# Island density under Ga pulses of finite duration

**Question.** Ga is deposited in shuttered pulses of $I$ monolayers, and a pair of adatoms is a stable island. For instantaneous pulses the island density at coverage $T\gg I$ is $N_0=\sqrt{IT}$. 

(a) Show where the assumption of instantaneous pulses enters. 
(b) Derive the first correction for a pulse duration $\tau$. 
(c) Evaluate it for the model pulses given below.

**Conventions and premises.** The adatom density $n$ and island density $N$ are counted per surface site, and $I$ and $T$ in monolayers, so all four are pure numbers. The diffusivity $D$ is in site areas per second. Adatoms and islands share one constant capture number $s$. Pairs form at the rate $sDn^2$, each removing two adatoms. Desorption, coalescence and direct impingement on islands are left out. All adatoms are captured before the next pulse, and the arsenic step leaves the number of islands unchanged.

## (a) Where the assumption enters [4 marks]

During a pulse of constant flux $F_p=I/\tau$,

$$\frac{dn}{dt}=F_p-sDNn-2sDn^2,\qquad \frac{dN}{dt}=sDn^2 .$$

Since $n\le I$, the condition $I\ll N$ allows two steps: the pair-loss term is dropped from the first equation, and $N$ is held fixed during one pulse. Adatoms then decay at the rate $k=sDN$, so their lifetime is $1/k$.

If the pulse is instantaneous, the decay starts from $n(0)=I$. **This initial value is where the assumption enters.** It gives $n=Ie^{-kt}$ and

$$\Delta N=sD\int_0^\infty I^2e^{-2kt}\,dt=\frac{I^2}{2N}.$$

Diffusivity cancels: faster adatoms meet more often, but live shorter by the same factor. Each pulse adds $I$ to the coverage, hence

$$\frac{dN}{dT}=\frac{I}{2N}\quad\Rightarrow\quad N_0=\sqrt{IT}.$$

The start-up stage, where $N$ is still of order $I$, contributes terms of order $I^2$ to $N^2$. These are dropped against $IT$ because $T\gg I$.

## (b) First correction [8 marks]

**Adatom density.** For finite $\tau$, the density rises from zero and decays after the shutter closes:

$$n=\frac{F_p}{k}\left(1-e^{-kt}\right)\ (t\le\tau),\qquad n=n(\tau)\,e^{-k(t-\tau)}\ (t>\tau).$$

**Islands per pulse.** Integrating $n^2$ over both stages gives

$$\int_0^\infty n^2\,dt=\frac{F_p^2}{k^2}\left[\tau-\frac{1-e^{-k\tau}}{k}\right].$$

With $x=k\tau=sDN\tau$, the growth law becomes

$$\frac{dN}{dT}=\frac{I}{N}\,g(x),\qquad g(x)=\frac{x-1+e^{-x}}{x^2}=\frac12-\frac{x}{6}+O(x^2).$$

**Check of the opposite limit.** For $x\gg1$, $g\to1/x$ and $dN/dT=F_p/(sDN^2)$. Integration from $N=0$ gives $N=[3F_pT/(sD)]^{1/3}$, the law for continuous deposition at flux $F_p$. The diffusivity has returned.

**Integration for short pulses.** Put $r=N/N_0$ and $x_0=sD\tau N_0$, both taken at the final coverage. Separating variables gives

$$\int_0^{r}\frac{\rho\,d\rho}{g(x_0\rho)}=1 .$$

To first order $1/g(x)=2(1+x/3)$, so

$$r^2+\frac{2x_0}{9}r^3=1\quad\Rightarrow\quad r=1-\frac{x_0}{9}.$$

Therefore

$$\boxed{N\simeq\sqrt{IT}\left(1-\frac{sD\tau\sqrt{IT}}{9}\right)}$$

The sign is negative because spreading the arrivals over time lowers the adatom density at which pairs form.

## (c) Size in the Ga pulse model [4 marks]

The given conditions are $I=$ 0.0001, $T=$ 0.1 and $\tau=$ 0.1 s. The assumed model parameters are $D=$ 1000 site areas per second and $s=$ 3.

| Quantity | Value |
|---|---|
| $N_0=\sqrt{IT}$ | 0.00316 per site |
| $I/N_0$ | 0.0316 |
| Adatom lifetime at $N_0$ | 0.105 s |
| $x_0$ | 0.949 |
| First-order reduction, $x_0/9$ | 10.5 % |
| Reduction from the integral with full $g$ | 8.80 % |
| $N$ with full $g$ | 0.00288 per site |

Both reductions are at leading order in $I/N$. The first-order term overstates the reduction obtained with the full $g$.

The plot below shows $N/N_0$ against the pulse duration $\tau$, with $I$, $T$, $D$ and $s$ held at the values above. The two results merge for short pulses and are still close at the given $\tau=$ 0.1 s. For longer pulses the first-order line falls increasingly below the result with the full $g$.

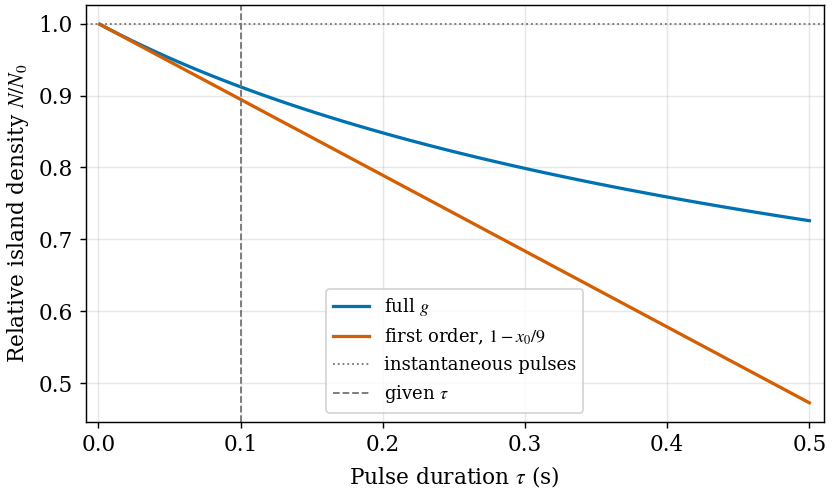

The pulse is shorter than the final adatom lifetime, but not much shorter. The correction is nevertheless smaller than $x_0$ by the factor 9. One factor of 3 comes from the islands formed per pulse, and the other from integrating over coverage.

To bring the first-order reduction down to 1 % at the same $I$, $T$, $D$ and $s$, the pulse duration must be

$$\tau=\frac{9}{100\,sDN_0},$$

which is 9.49 ms. The flux within the pulse must then rise as $I/\tau$ to keep $I$ fixed.

**Answer:** in this model, finite pulse duration lowers the island density by 10.5 % to first order, and by 8.80 % with the full pulse integral.